# A void in a tilted solder layer: the assumption of still liquid

A flattened gas void of radius $R$ lies in a molten layer whose local thickness is $h(x)=h_0+\alpha x$, with $\alpha>0$ in radians. The origin is at the void centre, $x=r\cos\varphi$ points toward the thick side, and the contact angle $\theta$ is measured through the liquid. With surface tension $\gamma$ and viscosity $\mu$, the void moves at

$$U_0=\frac{\gamma\,\alpha\cos\theta}{6\mu}.$$

The derivation has four lines.

1. Gap-averaged flow: $\mathbf u=-\dfrac{h_0^2}{12\mu}\nabla p$.
2. Liquid pressure at the void rim: $p=P+Gx$, with $G=\dfrac{2\gamma\alpha\cos\theta}{h_0^2}$.
3. Liquid pressure outside the void: $p=P+GR^2\,\dfrac{\cos\varphi}{r}$.
4. Rim velocity: $u_r(R)=\dfrac{h_0^2G}{12\mu}\cos\varphi=U_0\cos\varphi$.

The assumption examined here is that the liquid is unbounded and at rest far from the void. It enters at line 3.

## To line 1: what is being averaged

Let $z_\perp$ run from one wall to the other. Without inertia or gravity, and with no slip at the walls, the velocity across the gap is $-\nabla p\,z_\perp(h_0-z_\perp)/(2\mu)$. Its mean over $0<z_\perp<h_0$ gives the factor $h_0^2/(12\mu)$.

The premises are $h_0\ll R$, a thickness change that is small compared with $h_0$ over the region of flow, and first order in $\alpha$. Conservation of volume then reads $\nabla\cdot\mathbf u=0$, so $p$ is harmonic in the plane of the layer.

## To line 2: higher pressure on the thick side, yet motion toward it

The gas pressure $p_g$ is uniform. Take $\theta$ fixed and the meniscus static, so that contact-line hysteresis and dynamic meniscus losses are absent. The jump across the gap is that between parallel plates at the local distance $h$:

$$p=p_g-\frac{2\gamma\cos\theta}{h(x)}-C .$$

Here $C$ comes from the in-plane curvature and is the same all round a circular rim. Expanding $1/h$ to first order in $\alpha$ gives line 2.

For $\cos\theta>0$ the liquid pressure at the rim is highest on the thick side. Liquid therefore leaves the thick side of the rim, passes around the void and arrives at the thin side. The rim recedes where liquid leaves and is filled where liquid arrives, so the void travels toward the thick side.

## To line 3: one boundary condition, two constants

The part of a harmonic pressure that varies as $\cos\varphi$ is

$$p-P=\left(a\,r+\frac{B}{r}\right)\cos\varphi .$$

The rim supplies one condition, $a+B/R^2=G$. The second comes from the surroundings. By line 1, the term $a\,r\cos\varphi$ is a uniform flow along $x$ of velocity

$$V=-\frac{h_0^2a}{12\mu}.$$

Line 3 sets $V=0$. This is the entry point of the assumption.

Keep $V$ instead. The rim condition gives

$$\frac{B}{R^2}=G+\frac{12\mu V}{h_0^2}.$$

Let $U$ be the velocity of the void's area centroid at the instant when the void is circular. For a void of constant area this is the coefficient of $\cos\varphi$ in the rim velocity:

$$U=V+\frac{h_0^2B}{12\mu R^2}=V+(U_0+V) .$$

One $V$ is the ambient flow itself. The other comes from the disturbance needed to restore the prescribed rim pressure.

## To the word "still": a case in which the direction reverses

Consider a long strip of liquid whose two edges, on the thin and the thick side, are free menisci. They have the same $\theta$ as the void and face gas at one common pressure. The liquid pressure at these edges then also varies with slope $G$. The field $p=P+Gx$ meets the conditions at both edges and at the void rim, so $a=G$ and $B=0$. It follows that

$$V=-U_0,\qquad U=V+(U_0+V)=-U_0 .$$

The whole strip moves toward the thin side and carries the void with it at the same velocity. The result $U_0$ toward the thick side thus needs a condition on the outer edge as well as one on the void. In what follows, the outer edge is held in place and no liquid crosses it.

## To the word "unbounded": the void stirs its own surroundings

A held edge does not make the liquid still. The moving void displaces liquid, the edge blocks part of that flow, and the blocked part acts back on the void.

Let the joint be a long strip of width $W$ with closed ends far away, and put the void on its midline. Outside the void the disturbance is a dipole. In the complex coordinate $z=x+iy$ its velocity is

$$u_x-iu_y=\frac{D}{z^2},\qquad D=R^2(U_0+V).$$

**Slope across the width.** The edges lie at $x=\pm W/2$. Reflection in an edge reverses a dipole that points at the edge. The images therefore sit at $x=nW$, with $n=\pm1,\pm2,\dots$, and have strengths $(-1)^nD$. At the void centre they produce

$$V=\frac{2D}{W^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}=-\frac{\pi^2D}{6W^2}.$$

To lowest order $D=R^2U_0$. Inserting $V$ into $U=V+(U_0+V)$ gives

$$\boxed{U_{\text{across}}=U_0\left(1-\frac{\pi^2R^2}{3W^2}\right)}$$

**Slope along the length.** The dipole is now parallel to the edges, and reflection leaves its direction unchanged. Each image lies at right angles to the direction of motion, where the dipole velocity is $-D/(nW)^2$. Hence

$$V=-\frac{2D}{W^2}\sum_{n=1}^{\infty}\frac1{n^2}=-\frac{\pi^2D}{3W^2},$$

$$\boxed{U_{\text{along}}=U_0\left(1-\frac{2\pi^2R^2}{3W^2}\right)}$$

Terms of order $R^4/W^4$ have been dropped in both results. The correction is twice as large along the strip because all images there oppose the motion. Across the strip, the images with even $n$ assist it.

## To the order of the correction: why no term in $R/W$ appears

The dipole strength is proportional to the void area, hence to $R^2$, and the dipole velocity falls as the inverse square of distance. Their product is of order $R^2/W^2$.

A round joint of radius $b$ with a held edge confirms this without images. For a concentric void, zero radial velocity at $r=b$ requires $a=B/b^2$. With the rim condition this gives

$$\frac{U}{U_0}=\frac{b^2-R^2}{b^2+R^2}=1-\frac{2R^2}{b^2}+\dots$$

The sign and the power of $R$ agree with those for the strip. The numerical factor depends on the outline of the joint.

## To the void's position: off the midline

Let the void centre be displaced by $c$ from the midline. Images with even $n$ stay at distance $|n|W$ from the void, while those with odd $n$ are at distance $|nW-2c|$. The two sums are

$$\sum_{n\ \text{even},\,n\neq0}\frac1{n^2}=\frac{\pi^2}{12},\qquad \sum_{n\ \text{odd}}\frac{1}{(n-2c/W)^2}=\frac{\pi^2}{4\cos^2(\pi c/W)} .$$

The velocity component along the slope is therefore

$$\frac{U}{U_0}=1+\frac{2R^2}{W^2}\left[\pm\frac{\pi^2}{12}-\frac{\pi^2}{4\cos^2(\pi c/W)}\right],$$

with the upper sign for a slope across the width and the lower sign for a slope along the length. At $c=0$ the two boxed results return.

If one edge lies at distance $d$ from the void centre and the other is far away, with $R\ll d\ll W$, both cases reduce to

$$\frac{U}{U_0}=1-\frac{R^2}{2d^2}.$$

## To the numbers: a layer under a laser bar

Take a model of a molten Au-Sn layer under a laser bar, with a width $W$ of 1.5 mm and a mean thickness of 10 µm. The thickness changes by 1 µm over a distance $W$, so $\alpha$ is 0.667 mrad. The same slope is used for both directions.

The assumed liquid parameters are a surface tension of 0.5 N/m, a viscosity of 0.002 Pa s and a contact angle of 30°. The speeds below are those of this model.

For a void of radius 0.2 mm, the ratio $h_0/R$ is 0.0500, and the thickness change over one void radius is 1.33 % of $h_0$. The speeds on the midline are:

- unbounded still liquid: 24.1 mm/s
- held edges, slope across the width: 22.6 mm/s
- held edges, slope along the length: 21.2 mm/s

The relative correction contains $R/W$ alone, so the assumed surface tension, viscosity and contact angle drop out of it. For three void radii the first correction lowers the speed as follows.

| Void radius (mm) | Decrease, slope across (%) | Decrease, slope along (%) |
|---|---|---|
| 0.1 | 1.46 | 2.92 |
| 0.2 | 5.85 | 11.7 |
| 0.3 | 13.2 | 26.3 |

If the void of radius 0.2 mm sits 0.3 mm off the midline, the decrease becomes 10.5 % for a slope across the width and 16.3 % for a slope along the length.

The displacement $c$ from the midline is varied in the plot, which shows the decrease in speed given by the first correction, with the void radius held at 0.2 mm and the strip width at 1.5 mm. Both curves steepen as the void nears an edge. Their separation stays at 5.85 percentage points, because only the images with odd $n$ change their distance from the void.

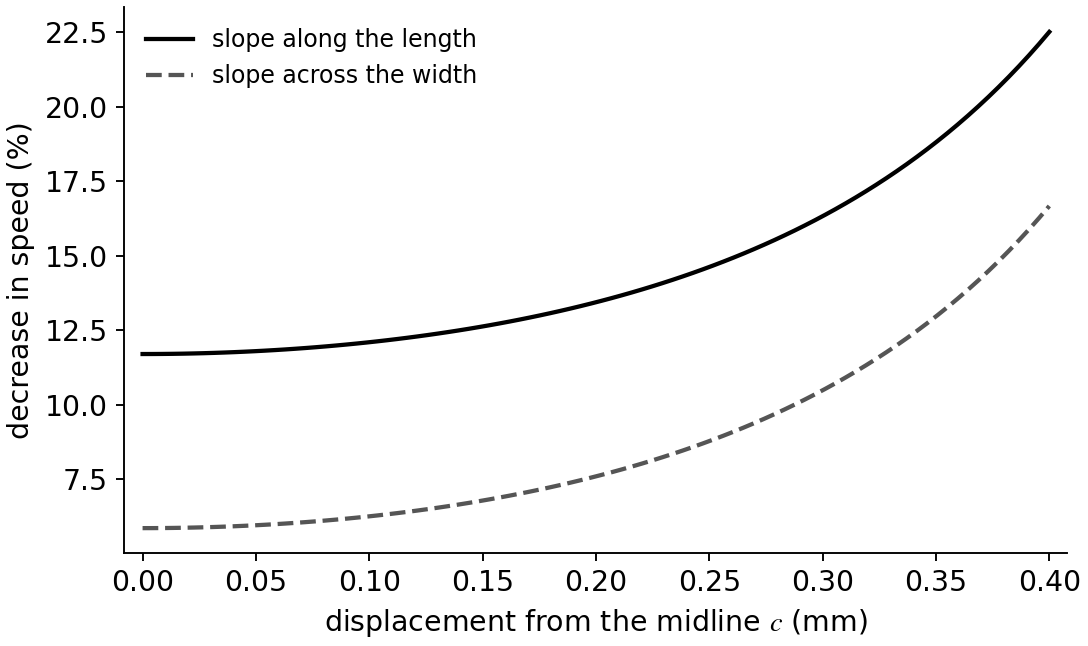

## To "independent of radius": what remains of it

In unbounded still liquid, $R$ cancels because the pressure gradient at the rim has the magnitude $G$ for every radius. Between held edges the cancellation is lost: on the midline and at equal slope, the larger void is the slower one.

For a void on the midline and a permitted relative error $\varepsilon$, the first correction limits the use of $U_0$ to radii

$$R\le\frac{W}{\pi}\sqrt{3\varepsilon}\ \ (\text{across}),\qquad R\le\frac{W}{\pi}\sqrt{\frac{3\varepsilon}{2}}\ \ (\text{along}).$$

With $\varepsilon$ set to 5 %, these limits are 0.185 mm and 0.131 mm for the model layer. The local thickness $h_0$ still cancels: it enters neither $U_0$ nor the first correction.